# The Barton–Nakajima–Namikawa relation from random free-energy barriers

In a disordered solid with hopping charges, the steady conductivity $\sigma_{dc}$, the strength $\Delta\varepsilon$ of the dielectric relaxation and the angular frequency $\omega_m$ of its loss peak can be tied together by

$$\sigma_{dc}=p\,\varepsilon_0\,\Delta\varepsilon\,\omega_m .$$

This is the Barton–Nakajima–Namikawa relation. The aim is to find the pure number $p$ for a flat distribution of barriers, in two ways. At each **Predict** prompt, stop and write down your answer before reading on.

## The model

The system is a model amorphous memory-oxide layer in which one kind of charge carrier hops between sites. Its premises are:

- The carriers have density $n$ and charge $q$, move independently, and start evenly spread over sites of equal energy.
- A carrier behind a free-energy barrier $F$ escapes at the rate $\Gamma=\gamma_0e^{-F/k_BT}$.
- $F$ is evenly distributed between $F_{min}$ and $F_{max}$.
- After every hop a new barrier is drawn independently. This is the continuous-time random walk approximation.
- Successive hop directions are uncorrelated. The mean square displacement along the field is $\ell^2$ per hop.

Since $\ln\Gamma$ is linear in $F$, it is evenly distributed too. With $\gamma_{min}$ and $\gamma_{max}$ the rates at the highest and the lowest barrier,

$$\langle A\rangle=\frac1L\int_{\gamma_{min}}^{\gamma_{max}}A(\Gamma)\frac{d\Gamma}{\Gamma},\qquad L=\ln\frac{\gamma_{max}}{\gamma_{min}}=\frac{F_{max}-F_{min}}{k_BT}.$$

Set $\tau=1/\gamma_{min}$ and $x=\omega\tau$. The result is the limit $L\to\infty$ at fixed $x$.

**Conventions.** Fields vary as $e^{i\omega t}$, and $s=i\omega$. A hat marks a Laplace transform, $\hat h(s)=\int_0^\infty h(t)e^{-st}dt$. The relative permittivity is $\varepsilon'-i\varepsilon''$. The hopping contribution, with steady conduction removed, is

$$\chi(\omega)=\frac{\sigma(\omega)-\sigma_{dc}}{i\omega\varepsilon_0}=\chi'-i\chi'' .$$

$\Delta\varepsilon$ is the drop of $\chi'$ from low to high frequency, and $\omega_m$ marks the maximum of $\chi''$.

**From hops to conductivity.** Let $h(t)$ be the mean hop rate at time $t$ after the start. The mean square displacement along the field then grows at the rate $\ell^2h(t)$. Linear response (the Kubo formula for independent carriers) gives

$$\sigma(\omega)=\frac{nq^2}{k_BT}\,\frac{s^2}{2}\,\widehat{\langle \Delta X^2\rangle}(s)=K\,s\,\hat h(s),\qquad K=\frac{nq^2\ell^2}{2k_BT}.$$

Both routes start here. What remains is to find $h$.

> **Predict.** If all barriers were equal, what would $\sigma(\omega)$ look like?

Then $h=\Gamma$ at all times, $\hat h=\Gamma/s$ and $\sigma=K\Gamma$ at every frequency. In this model the relaxation therefore comes from the spread of barriers.

## Route 1: summing over hops

**Step 1. The hop rate.** The density of waiting times is $\psi(t)=\langle\Gamma e^{-\Gamma t}\rangle$. The $k$-th hop occurs after $k$ independent waits, so its time density has the transform $\hat\psi^k$. Summing over all hops,

$$\hat h=\hat\psi+\hat\psi^2+\dots=\frac{\hat\psi}{1-\hat\psi}.$$

Here $\hat\psi=\left\langle\frac{\Gamma}{\Gamma+s}\right\rangle=1-s\hat\Phi$ with $\hat\Phi=\left\langle\frac1{\Gamma+s}\right\rangle$. Hence

$$\sigma=K\left(\frac1{\hat\Phi}-s\right).$$

**Step 2. The average over barriers.** Partial fractions give

$$\hat\Phi=\frac1L\int_{\gamma_{min}}^{\gamma_{max}}\frac{d\Gamma}{\Gamma(\Gamma+s)}=\frac1{sL}\ln\frac{1+s/\gamma_{min}}{1+s/\gamma_{max}} .$$

> **Predict.** Which terms survive when $L\to\infty$ at fixed $s\tau$?

The ratio $s/\gamma_{max}=s\tau e^{-L}$ vanishes. The first term of $\sigma$ grows in proportion to $L$, so the separate $-s$ drops out at leading order:

$$\sigma(\omega)=\sigma_{dc}\frac{i\omega\tau}{\ln(1+i\omega\tau)},\qquad \sigma_{dc}=\frac{KL}{\tau}.$$

**Step 3. The relaxation strength.** For small $z$,

$$\frac{z}{\ln(1+z)}=1+\frac z2-\frac{z^2}{12}+\dots$$

> **Predict.** Which of these terms fixes $\Delta\varepsilon$?

The term linear in $z=i\omega\tau$ does, because $\chi$ is the excess conductivity divided by $i\omega\varepsilon_0$. At high frequency $\chi=\frac{\sigma_{dc}\tau}{\varepsilon_0}\left[\frac1{\ln(1+ix)}-\frac1{ix}\right]$ tends to zero. Therefore

$$\Delta\varepsilon=\frac{\sigma_{dc}\tau}{2\varepsilon_0}.$$

**Step 4. The loss peak.** Write $\ln(1+ix)=A+i\theta$ with $A=\frac12\ln(1+x^2)$ and $\theta=\arctan x$. Taking minus the imaginary part of $\chi$,

$$\chi''=\frac{\sigma_{dc}\tau}{\varepsilon_0}f(x),\qquad f(x)=\frac{\theta}{A^2+\theta^2}-\frac1x .$$

For small $x$ the series gives $f\approx x/12$. For large $x$, $f$ tends to zero from above, since $\theta/(A^2+\theta^2)$ falls off as $1/\ln^2x$ and so more slowly than $1/x$. There is a maximum in between. With $A'=x/(1+x^2)$ and $\theta'=1/(1+x^2)$, the condition $f'(x)=0$ becomes

$$(1+x^2)(A^2+\theta^2)^2=x^2\left(\theta^2+2xA\theta-A^2\right).$$

Its numerical solution is $x_m=\omega_m\tau=$ 4.71. Route 2 shows that the loss has a single maximum.

$\chi'$ and $\chi''$, both in units of $\sigma_{dc}\tau/\varepsilon_0$, are plotted against $x=\omega\tau$ in the limit $L\to\infty$. The real part falls from its low-frequency value of 1/2, which is the strength found in Step 3, and the loss peaks at the marked $x_m$ in the course of this fall.

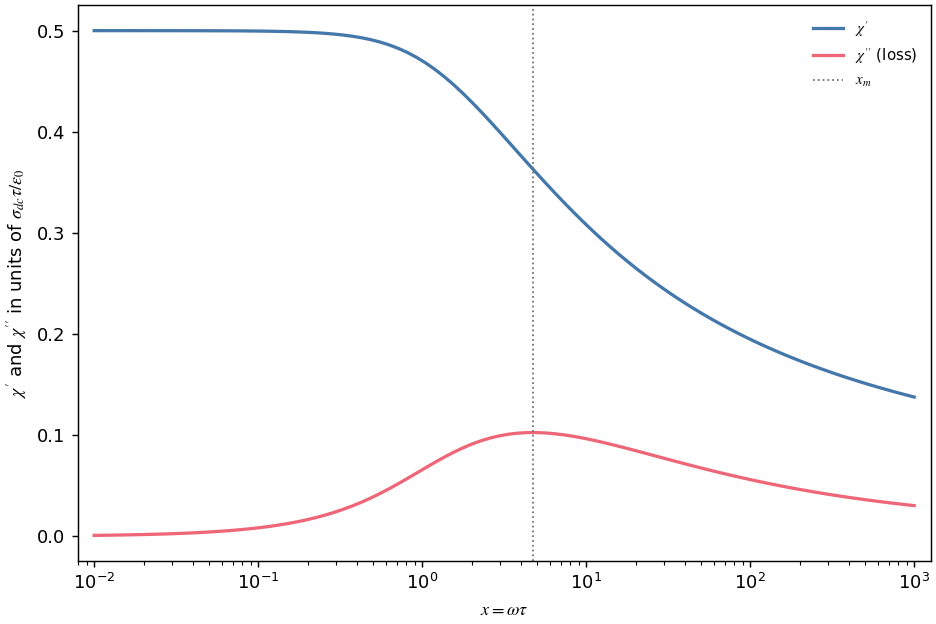

**Step 5. The relation.** Eliminate $\tau=x_m/\omega_m$ from $\Delta\varepsilon$:

$$\sigma_{dc}=\frac{2\varepsilon_0\Delta\varepsilon}{\tau}=\frac{2}{x_m}\,\varepsilon_0\,\Delta\varepsilon\,\omega_m .$$

So $p=2/x_m=$ 0.425.

> **Predict.** How does $p$ change if the carrier density doubles?

It stays the same. The factors $K$, $L$ and $\tau$ have cancelled, so $p$ depends on neither density, hop length nor temperature within the stated limit.

## Route 2: adding up relaxation modes

This route replaces the sum over hops by an eigenvalue problem. It yields the response as a sum of simple exponential relaxations.

**Step 1. A rate equation for barrier classes.** Divide the range of $\ln\Gamma$ into $N$ cells of width $\delta=L/N$, with $\Gamma_j$ at the middle of each cell and probability $p_j=1/N$. Let $w_j(t)$ be the probability that a carrier now waits behind barrier $j$. Then

$$\dot w_j=-\Gamma_jw_j+p_j\sum_k\Gamma_kw_k,\qquad w_j(0)=p_j,\qquad h=\sum_k\Gamma_kw_k .$$

Put $w_j=\sqrt{p_j/\Gamma_j}\;v_j$ and $b_j=\sqrt{p_j\Gamma_j}$. The equation becomes

$$\dot v=-Hv,\qquad H=\mathrm{diag}(\Gamma_j)-bb^T,\qquad v(0)=b,\qquad h=b^Tv .$$

> **Predict.** What does the symmetry of $H$ imply for $h(t)$?

$H$ has real eigenvalues $\lambda_n$ and orthonormal eigenvectors $e_n$, so

$$h(t)=b^Te^{-Ht}b=\sum_nc_ne^{-\lambda_nt},\qquad c_n=(b^Te_n)^2\ge0 .$$

**Step 2. Eigenvalues and weights.** The components of $He=\lambda e$ give $e_j=b_j(b^Te)/(\Gamma_j-\lambda)$. Multiplying by $b_j$ and summing, and separately normalising $e$, we get

$$1=\sum_j\frac{p_j\Gamma_j}{\Gamma_j-\lambda}=1+\lambda\sum_j\frac{p_j}{\Gamma_j-\lambda},\qquad \frac1{c}=\sum_j\frac{p_j\Gamma_j}{(\Gamma_j-\lambda)^2}.$$

One solution is $\lambda=0$, with weight $1/\langle1/\Gamma\rangle$, which tends to $L/\tau$ for large $L$. This mode is the steady hop rate, so $\sigma_{dc}=KL/\tau$. The other modes satisfy $\sum_j1/(\Gamma_j-\lambda)=0$. This sum rises from $-\infty$ to $+\infty$ between neighbouring levels, so each gap holds one mode.

**Step 3. Closely spaced levels.** Let $\delta\to0$, and let $\lambda$ lie a fraction $\eta$ of the way from one level to the next on the logarithmic scale. Near $\lambda$, $\Gamma_j-\lambda\approx\lambda\delta(k-\eta)$ with integer $k$. The local sums are

$$\sum_k\frac1{k-\eta}=-\pi\cot\pi\eta,\qquad \sum_k\frac1{(k-\eta)^2}=\frac{\pi^2}{\sin^2\pi\eta},$$

the first taken symmetrically. Distant levels contribute a principal-value integral, which for $L\to\infty$ is

$$\mathrm{P}\!\int_{\gamma_{min}}^{\infty}\frac{d\Gamma}{\Gamma(\Gamma-\lambda)}=-\frac1\lambda\ln(\lambda\tau-1).$$

The mode condition thus reads $\pi\cot\pi\eta=-\ln(\lambda\tau-1)$.

> **Predict.** Which levels dominate the sum for $1/c$?

The nearby ones. With $p_j=\delta/L$ and $(\Gamma_j-\lambda)^2$ proportional to $\delta^2$, their terms grow as $1/\delta$ at fixed $L$, while the levels beyond a fixed distance from $\lambda$ together contribute a finite amount. Therefore

$$\frac1c=\frac{1}{N\lambda\delta^2}\,\frac{\pi^2}{\sin^2\pi\eta}\quad\Rightarrow\quad c=\frac{L\,\delta\,\lambda}{\pi^2+\ln^2(\lambda\tau-1)} .$$

Neighbouring modes are $\lambda\delta$ apart. The weight per unit of $\lambda$ is therefore $L/[\pi^2+\ln^2(\lambda\tau-1)]$ for $\lambda>\gamma_{min}$.

**Step 4. The dielectric response.** An exponential $c\,e^{-\lambda t}$ in $h$ adds $Kc\,s/(s+\lambda)$ to $\sigma$, and so $Kc/[\varepsilon_0(\lambda+i\omega)]$ to $\chi$. With $u=\lambda\tau$ and $KL=\sigma_{dc}\tau$,

$$\chi(\omega)=\frac{\sigma_{dc}\tau}{\varepsilon_0}\int_1^\infty\frac{du}{(u+ix)\left[\pi^2+\ln^2(u-1)\right]} .$$

**Step 5. The strength by symmetry.** Set $x=0$ and $u=1+e^y$. The integral becomes

$$\int_{-\infty}^{\infty}\frac{1}{1+e^{-y}}\,\frac{dy}{\pi^2+y^2}.$$

> **Predict.** Can you evaluate this without finding an antiderivative of the whole integrand?

Average the integrand over $y$ and $-y$. Since $\frac1{1+e^{-y}}+\frac1{1+e^{y}}=1$, what remains is $\frac12\int_{-\infty}^{\infty}dy/(\pi^2+y^2)=\frac12$. Because $\chi$ vanishes at high frequency, $\Delta\varepsilon=\sigma_{dc}\tau/(2\varepsilon_0)$.

**Step 6. One loss peak.** The scaled loss is

$$f(x)=\int_1^\infty\frac{x}{u^2+x^2}\,\frac{du}{\pi^2+\ln^2(u-1)} .$$

In terms of $\ln u$ this is a convolution of $\frac12\,\mathrm{sech}(\ln u-\ln x)$ with the weight $1/[\pi^2+\ln^2(u-1)]$. The weight is zero below $u=1$, rises up to $u=2$ and falls beyond. The sech is log-concave. By Ibragimov's theorem, a log-concave function convolved with a single-peaked one is single-peaked. Since $f$ is analytic and not constant, it has no flat top, and the maximum is a single point.

Differentiating under the integral and substituting $u=1+e^y$ gives its position:

$$\int_{-\infty}^{\infty}\frac{u^2-x^2}{(u^2+x^2)^2}\,\frac{e^y\,dy}{\pi^2+y^2}=0 .$$

Modes with $u>x$ pull the loss up as $x$ increases, and modes with $u<x$ pull it down. The balance is reached at $x_m=$ 4.71. With the strength from Step 5, $\sigma_{dc}=(2/x_m)\,\varepsilon_0\Delta\varepsilon\,\omega_m$, and again $p=$ 0.425.

## Put numbers in

Take the model layer at 400 K with these assumed parameters:

| Parameter | Assumed value |
|---|---|
| Carrier density $n$ | 10¹⁹ cm⁻³ |
| Carrier charge $q$ | one elementary charge |
| Hop length along the field $\ell$ | 0.4 nm |
| Prefactor $\gamma_0$ | 10¹² s⁻¹ |
| Lowest barrier $F_{min}$ | 0.1 eV |
| Highest barrier $F_{max}$ | 0.8 eV |

> **Predict.** Which barrier sets the frequency of the loss peak?

The highest one, through $\tau=e^{F_{max}/k_BT}/\gamma_0$. The leading-order formulas give:

- width of the barrier distribution $L=$ 20.3
- $\tau=$ 12.0 ms
- $\sigma_{dc}=KL/\tau=$ 6.29 × 10⁻⁹ S/m
- $\Delta\varepsilon=\sigma_{dc}\tau/(2\varepsilon_0)=$ 4.26
- peak frequency $\omega_m/2\pi=$ 62.4 Hz

**Finite width.** Now keep the $-s$ from Route 1, Step 2, but still drop terms containing $e^{-L}$. It adds $-K/\varepsilon_0$ to the low-frequency $\chi'$, and the strength becomes $\Delta\varepsilon\,(1-2/L)$.

> **Predict.** Does this term move the loss peak?

It does not: $-Ks=-iK\omega$ is imaginary, whereas the loss comes from the real part of $\sigma$. So $p$ is replaced by $p/(1-2/L)$, which is 0.471 for the assumed layer.

**Try it.** A made-up reading on another model layer gives $\sigma_{dc}=$ 5 × 10⁻⁹ S/m and a loss peak at 50 Hz. Find $\Delta\varepsilon$ in the limit of large $L$.

*Answer.* $\Delta\varepsilon=\sigma_{dc}/(p\,\varepsilon_0\,2\pi f_m)=$ 4.23.

## What each route assumes

**Both routes** use the listed premises of the model, linear response, and the limit $L\to\infty$ at fixed $\omega\tau$. The evenly spread start matters: it gives the first wait the same distribution as all later ones.

**Route 1** also assumes:

- The waits are independent, so their transforms multiply.
- $\sigma$ can be expanded about zero frequency. The lower limit $\gamma_{min}>0$ secures this, since it keeps $\langle1/\Gamma\rangle$ and $\langle1/\Gamma^2\rangle$ finite.

**Route 2** also assumes:

- The present barrier class alone determines the future of the wait. This holds because escape from a given barrier is exponential in time.
- The levels become dense ($\delta\to0$) before $L\to\infty$, so that the modes merge into a continuous spectrum.

Route 1 delivers the closed form of $\sigma(\omega)$. Route 2 delivers the spectrum of relaxation rates and the proof that the loss has one peak.